Dear colleague,

A wiring stack turns alpha particles of one energy into a continuous spectrum, because alphas that enter at different angles cross different lengths of material. I have set out the calculation as a problem with its solution; the last part shows how you can get the range law back from a measured spectrum.

## Problem

Alphas of energy $E_0$ = 5.3 MeV strike the top of a wiring stack, which we represent by a flat, laterally unbounded silicon dioxide layer of thickness $t$ = 5 µm. The premises are these.

1. The incident current follows the cosine law: the intensity per unit solid angle, through an area perpendicular to the direction of flight, is the same for all downward directions.
2. Each alpha travels in a straight line and slows down continuously, at a rate fixed by its energy, without straggling.
3. The range at energy $E$ is $R(E)=aE^p$, down to $E=0$. For the oxide I assume $R_0=R(E_0)$ = 25 µm and $p$ = 1.5. The numerical results belong to this model oxide.
4. Under the oxide lies a model semiconductor thick enough to stop every alpha that enters it. It yields one electron–hole pair per assumed energy $w$ = 3.6 eV.

Let $f(E)\,dE$ be the number of alphas that cross the bottom of the oxide, in any direction, with energy between $E$ and $E+dE$, per alpha that crosses the top.

**(a)** Derive $f(E)$ and its upper cutoff.

**(b)** Find the transmitted fraction and tabulate the spectrum.

**(c)** Find the median and mean energies of the emerging alphas.

**(d)** What fraction of the incident alphas liberates more than $Q_c$ = 100 fC in the semiconductor? What oxide thickness reduces this fraction to zero?

**(e)** For a second layer of the same thickness, under the same illumination, take as made-up readings a transmitted fraction of 0.95 and a cutoff of 4.5 MeV. Find its $R_0$ and $p$.

## Solution

### (a) The spectrum

Measure the angle $\theta$ from the normal to the layer and write $u=\cos\theta$. An intensity $I$ sends a current $Iu\,d\Omega=2\pi Iu\,du$ through unit area of the surface. The integral over $0<u\le 1$ is $\pi I$, so the fraction of incident alphas in $du$ is

$$P(u)\,du=2u\,du. \tag{1}$$

The range is the path that remains before the alpha stops, so by premise 2 it falls by $ds$ along each element of path $ds$. The path across the layer is $t/u$, and the exit energy therefore obeys

$$aE^p=aE_0^p-\frac{t}{u}. \tag{2}$$

Solving for the direction cosine and differentiating gives

$$u(E)=\frac{t}{a\,(E_0^p-E^p)},\qquad \frac{du}{dE}=\frac{p\,t\,E^{p-1}}{a\,(E_0^p-E^p)^2}. \tag{3}$$

The derivative is positive, so each exit energy belongs to one polar angle. The alphas in $dE$ are those in the corresponding $du$, which means $f=2u\,du/dE$:

$$\boxed{f(E)=\frac{2p\,t^2E^{p-1}}{a^2\,(E_0^p-E^p)^3}},\qquad 0<E\le E_{\max}. \tag{4}$$

The shortest path, at $u=1$, gives the highest exit energy. With $\tau=t/R_0$,

$$E_{\max}=\left(E_0^p-\frac{t}{a}\right)^{1/p}=E_0\,(1-\tau)^{1/p}, \tag{5}$$

and $f=0$ above it. These results hold under premises 1 to 3 for $0<t<R_0$; for $t\ge R_0$ no alpha emerges.

Our data give $\tau$ = 0.200 and $E_0^p$ = 12.20 MeV$^{3/2}$. Hence $a=R_0/E_0^p$ = 2.049 µm MeV$^{-3/2}$ and $t/a$ = 2.440 MeV$^{3/2}$. Equation (4) becomes

$$f(E)=\frac{(17.87\ \mathrm{MeV}^3)\,E^{1/2}}{\left(12.20\ \mathrm{MeV}^{3/2}-E^{3/2}\right)^3}.$$

Its unit is $\mathrm{MeV}^{3+1/2-9/2}=\mathrm{MeV}^{-1}$, as a number per unit energy requires. The cutoff is

$$E_{\max}=\left(9.761\ \mathrm{MeV}^{3/2}\right)^{2/3}=4.57\ \mathrm{MeV}.$$

For $p>1$ the numerator of (4) rises with $E$ while the denominator falls. The spectrum thus climbs from zero to its maximum at the cutoff, where it drops abruptly. Since $E_0^p-E_{\max}^p=\tau E_0^p$, the height of this edge is

$$f(E_{\max})=\frac{2p}{\tau E_0}\,(1-\tau)^{(p-1)/p}=2.63\ \mathrm{MeV}^{-1}.$$

### (b) The transmitted fraction

Because $f=d(u^2)/dE$ and $u(E_{\max})=1$, the fraction of incident alphas that emerge with energy above $E$ is

$$N(E)=\int_E^{E_{\max}}f(E')\,dE'=1-\frac{t^2}{a^2\,(E_0^p-E^p)^2}. \tag{6}$$

Setting $E=0$ gives the transmitted fraction,

$$T=1-\tau^2=0.960. \tag{7}$$

It is independent of $p$ at fixed $R_0$. The missing fraction $\tau^2$ consists of the alphas with $u<\tau$, which enter at more than 78.5° from the normal and stop in the oxide. Equations (3), (4) and (6) give the table.

| $E$ (MeV) | $\theta$ (degrees) | $f(E)$ (MeV$^{-1}$) | $N(E)$ |
|---|---|---|---|
| 1 | 77.4 | 0.0127 | 0.953 |
| 2 | 74.9 | 0.0307 | 0.932 |
| 3 | 69.6 | 0.0900 | 0.879 |
| 4 | 54.5 | 0.482 | 0.663 |
| 4.57 | 0 | 2.63 | 0 |

### (c) Median and mean

The median of the emerging alphas satisfies $N=T/2$, or $1-u^2=(1-\tau^2)/2$. Its direction cosine is $u_{1/2}=\sqrt{(1+\tau^2)/2}$ = 0.721, and (2) gives

$$E_{1/2}=E_0\left(1-\frac{\tau}{u_{1/2}}\right)^{1/p}=4.27\ \mathrm{MeV}.$$

Half of the emerging alphas therefore lie within 0.30 MeV of the edge.

For the mean we divide by $T$, since $f$ is normalised per incident alpha. Changing the variable from $E$ to $u$ and integrating numerically,

$$\bar E=\frac1T\int_0^{E_{\max}}E\,f(E)\,dE=\frac{E_0}{T}\int_\tau^1 2u\left(1-\frac{\tau}{u}\right)^{1/p}du=4.01\ \mathrm{MeV}.$$

The mean lies below the median. Counting the stopped alphas too, the oxide absorbs $E_0-T\bar E$ = 1.45 MeV per incident alpha. This exceeds the loss $E_0-E_{\max}$ = 0.733 MeV of an alpha at normal incidence.

A steep rise toward the edge and a long tail of slow alphas, which crossed the oxide obliquely, make up the spectrum; it is this tail that pulls the mean below the median. The curve is (4) for $E_0$ = 5.3 MeV, $t$ = 5 µm, $R_0$ = 25 µm and $p$ = 1.5. It ends at the cutoff $E_{\max}$ = 4.57 MeV, where $f$ reaches 2.63 MeV$^{-1}$ and beyond which it is zero.

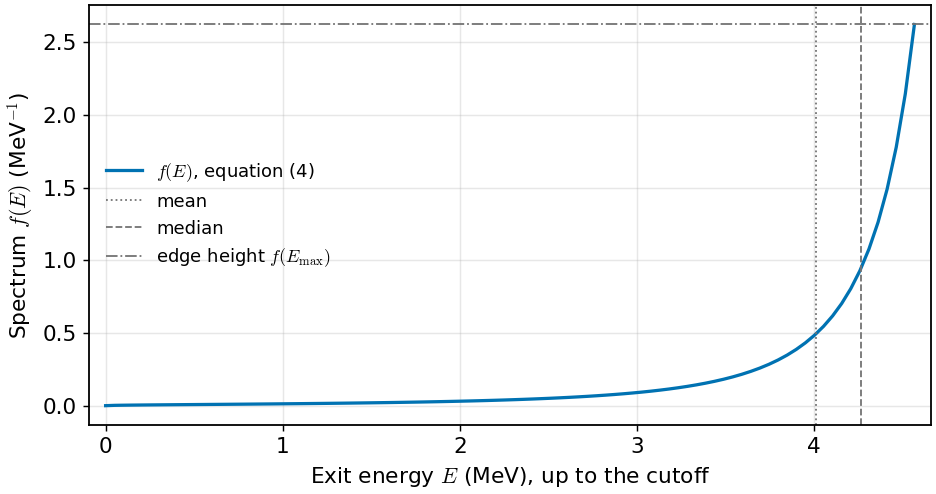

### (d) Liberated charge

By premise 4, an alpha that emerges with energy $E$ liberates a charge $Q=eE/w$ of each sign, where $e$ is the elementary charge. The largest charge is $eE_{\max}/w$ = 203 fC. The threshold $Q_c$ corresponds to the energy

$$E_c=\frac{wQ_c}{e}=2.25\ \mathrm{MeV}.$$

The path in oxide that slows an alpha from $E_0$ to $E_c$ is

$$t_c=a\,(E_0^p-E_c^p)=R_0\left[1-\left(\frac{E_c}{E_0}\right)^p\right]=18.1\ \mu\mathrm{m}.$$

In terms of this length, (6) reads

$$N(E_c)=1-\left(\frac{t}{t_c}\right)^2,\qquad t\le t_c. \tag{8}$$

Behind our 5 µm of oxide, a fraction 0.924 of the incident alphas liberates more than $Q_c$. The fraction removed grows as the square of the thickness: it takes $t_c/\sqrt2$ = 12.8 µm to remove half of them, and $t_c$ = 18.1 µm to remove them all.

### (e) The range law from your readings

Let your count include all exit directions and all energies above zero, so that its ratio to the incident count is $T$. Equation (7) then fixes $\tau$, and the logarithm of (5) fixes $p$:

$$\tau=\sqrt{1-T},\qquad R_0=\frac{t}{\tau},\qquad p=\frac{\ln(1-\tau)}{\ln(E_{\max}/E_0)}.$$

The readings $T$ = 0.95 and $E_{\max}$ = 4.5 MeV give $\tau$ = 0.224, $R_0$ = 22.4 µm and $p$ = 1.55 for the second layer. With $a=R_0/E_0^p$, no free parameter then remains in (4), so the shape that you measure below the edge is a test of premises 1 to 3.